# Local CD variation of short line segments: which way does it move, and how far?

## The segment and the question

A straight resist line is cut into short pieces, each $L=$ 30 nm long from tip to tip. Before cutting, the line width $w(x)$ has mean $\mu$, variance $S^2$ and covariance

$$\langle (w(x)-\mu)(w(y)-\mu)\rangle = S^2 e^{-|x-y|/c}.$$

The cut is taken to leave $w(x)$ unchanged over the full length $L$. The model uses an assumed width deviation $S=$ 1.2 nm and an assumed correlation length $c=$ 20 nm. All deviations are one sigma.

Two quantities describe many such segments:

- $V_m=\sigma_m^2$, the variance of the mean width $\bar w$ from segment to segment. Here $\sigma_m$ is the local CD variation.
- $V_w=\sigma_w^2$, the average over segments of $\frac1L\int_0^L (w-\bar w)^2dx$, the roughness within a segment.

**Question.** How do $\sigma_m$ and $\sigma_w$ respond to each of these changes, made one at a time from the starting case?

- **A.** The segment length $L$ is doubled.
- **B.** The correlation length $c$ is doubled at fixed $S$.
- **C.** The correlation length $c$ is doubled at fixed $S^2c$.
- **D.** The exposure dose is multiplied by 1.5, with the resist threshold rescaled to keep the mean width.
- **E.** The segment is cut 3 nm shorter.

## The result to reason with

The variance of the mean is the covariance averaged over all pairs of points in the segment. Pairs with separation $u$ carry the weight $2(L-u)/L^2$, so

$$V_m=\frac{2S^2}{L^2}\int_0^L (L-u)e^{-u/c}du .$$

The integral equals $cL-c^2(1-e^{-L/c})$, which gives

$$V_m=2S^2\frac cL\left[1-\frac cL\left(1-e^{-L/c}\right)\right].$$

Within one segment, the mean square deviation from $\mu$ is the mean square deviation from $\bar w$ plus $(\bar w-\mu)^2$. Averaging over segments gives

$$V_w=S^2-V_m .$$

With $r=L/c$, write $V_m=S^2f(r)$ and $V_w=S^2g(r)$. Substituting $u=Lt$ gives

$$f(r)=2\int_0^1(1-t)e^{-rt}dt=\frac{2(r-1+e^{-r})}{r^2},\qquad g(r)=1-f(r).$$

Four facts follow:

1. $f$ falls as $r$ grows, because $e^{-rt}$ falls for every $t>0$.
2. $rf(r)=2\left[1-\int_0^1e^{-rt}dt\right]$ rises with $r$, for the same reason.
3. $g$ rises with $r$, because $f$ falls.
4. $g(r)/r=2\int_0^1(1-t)\left[\int_0^t e^{-rs}ds\right]dt$ falls as $r$ grows.

Together they bound the response. If $r$ doubles, $f$ is multiplied by a factor between 1/2 and 1, and $g$ by a factor between 1 and 2. If $r$ is halved, $f$ is multiplied by a factor between 1 and 2, and $g$ by a factor between 1/2 and 1.

## Prediction by reasoning

**A. Longer segment.** A longer segment averages over more of the roughness, so $\sigma_m$ falls. Neighbouring stretches are correlated, so doubling $L$ does not double the number of independent samples: $V_m$ falls by less than a factor of 2. The total $S^2$ is fixed, so what leaves $V_m$ appears in $V_w$, and $\sigma_w$ rises.

**B. Longer correlation at fixed $S$.** The width now varies more slowly along the line. Each segment is more uniform inside, while its mean follows the slow variation more fully. Thus $\sigma_m$ rises and $\sigma_w$ falls. Since $r$ is halved, $V_m$ grows by less than a factor of 2.

**C. Longer correlation at fixed $S^2c$.** With the convention $P(k)=\int_{-\infty}^{\infty}S^2e^{-|u|/c}e^{-iku}du$, the roughness spectrum at $k=0$ is $P(0)=2S^2c$. This change therefore holds the long-wave roughness $P(0)$ fixed while $S^2$ is halved. Halving $S^2$ multiplies $V_m$ by 1/2, and halving $r$ multiplies it by a factor between 1 and 2. The product lies between 1/2 and 1, so $\sigma_m$ falls, opposite to B. For $V_w$ both effects point down, and its factor lies between 1/4 and 1/2.

**D. Higher dose.** Assume that photon noise is the sole source of $S^2$, that absorbed photon counts are Poisson distributed with a mean proportional to dose, and that the width error is proportional to the relative count error with a fixed coefficient. The relative count variance is the inverse of the mean count, so $S^2$ is inversely proportional to dose. With $c$ and $L$ fixed, $r$ is unchanged. Both variances are divided by 1.5, and both deviations by its square root.

**E. Slightly shorter segment.** This is A in reverse and on a small scale: $\sigma_m$ rises and $\sigma_w$ falls. For the size, define the sensitivity

$$p=-\frac{d\ln V_m}{d\ln L}=2-\frac{r(1-e^{-r})}{r-1+e^{-r}} .$$

Facts 1 and 2 place $p$ between 0 and 1. To first order, the relative change of $V_m$ is $-p\,\Delta L/L$, and that of $\sigma_m$ is half as large.

## Prediction by calculation

The starting ratio is $r=$ 1.50, at which $f=$ 0.643 and $g=$ 0.357. Each row below inserts its own $r$ and $S$ into $V_m=S^2f(r)$ and $V_w=S^2g(r)$. The last two columns give the variances relative to the starting case.

| Case | $r$ | $S$ (nm) | $\sigma_m$ (nm) | $\sigma_w$ (nm) | $V_m$ ratio | $V_w$ ratio |
|---|---|---|---|---|---|---|
| Start | 1.50 | 1.2 | 0.962 | 0.717 | 1 | 1 |
| A: $L$ doubled | 3 | 1.2 | 0.810 | 0.885 | 0.709 | 1.52 |
| B: $c$ doubled, $S$ fixed | 0.750 | 1.2 | 1.07 | 0.549 | 1.23 | 0.586 |
| C: $c$ doubled, $S^2c$ fixed | 0.750 | 0.849 | 0.754 | 0.388 | 0.615 | 0.293 |
| D: dose raised | 1.50 | 0.980 | 0.786 | 0.586 | 0.667 | 0.667 |
| E: $L$ shortened | 1.35 | 1.2 | 0.981 | 0.691 | 1.04 | 0.928 |

The signs and bounds agree with the reasoning in every row. For E, the sensitivity is $p=$ 0.389. The first-order estimate is a rise of $V_m$ by 3.89 %, and the full formula gives 4.01 %. The corresponding rise of $\sigma_m$ from the full formula is 1.99 %.

## Reading the two deviations together

Cases B and C both make the segments smoother inside, yet $\sigma_m$ rises in B and falls in C. A drop in $\sigma_w$ therefore does not determine the sign of the change in $\sigma_m$. One must also know what happened to $S^2$.

The correlation length $c$ is varied from its starting value of 20 nm to twice that value, with the segment length held at $L=$ 30 nm. Both curves of $\sigma_m$ start from the same point, where $S=$ 1.2 nm. At fixed $S$ the curve rises to case B, while at fixed $S^2c$ it falls to case C.

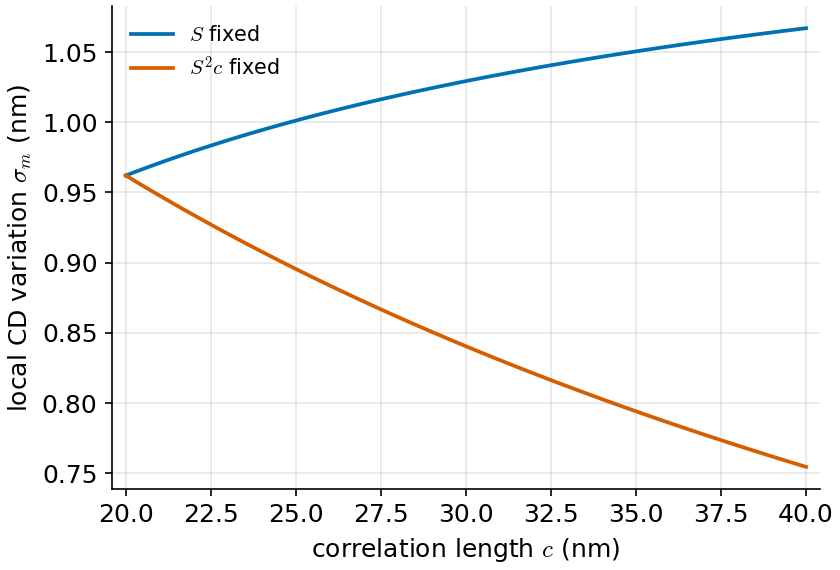

The ratio of the two variances shows whether $L/c$ has changed:

$$\frac{V_w}{V_m}=\frac{g(r)}{f(r)} .$$

It depends on $L/c$ alone and rises with it. In D the ratio stays at its starting value of 0.556, because the dose changes the amplitude and leaves $r$ alone. In B and C it drops to the same value, 0.265, because both have the same $r$. The sum $V_m+V_w=S^2$ then tells B from C: it is unchanged in B and halved in C. Within this model, the ratio fixes $c$ for a known $L$, and the sum fixes $S$.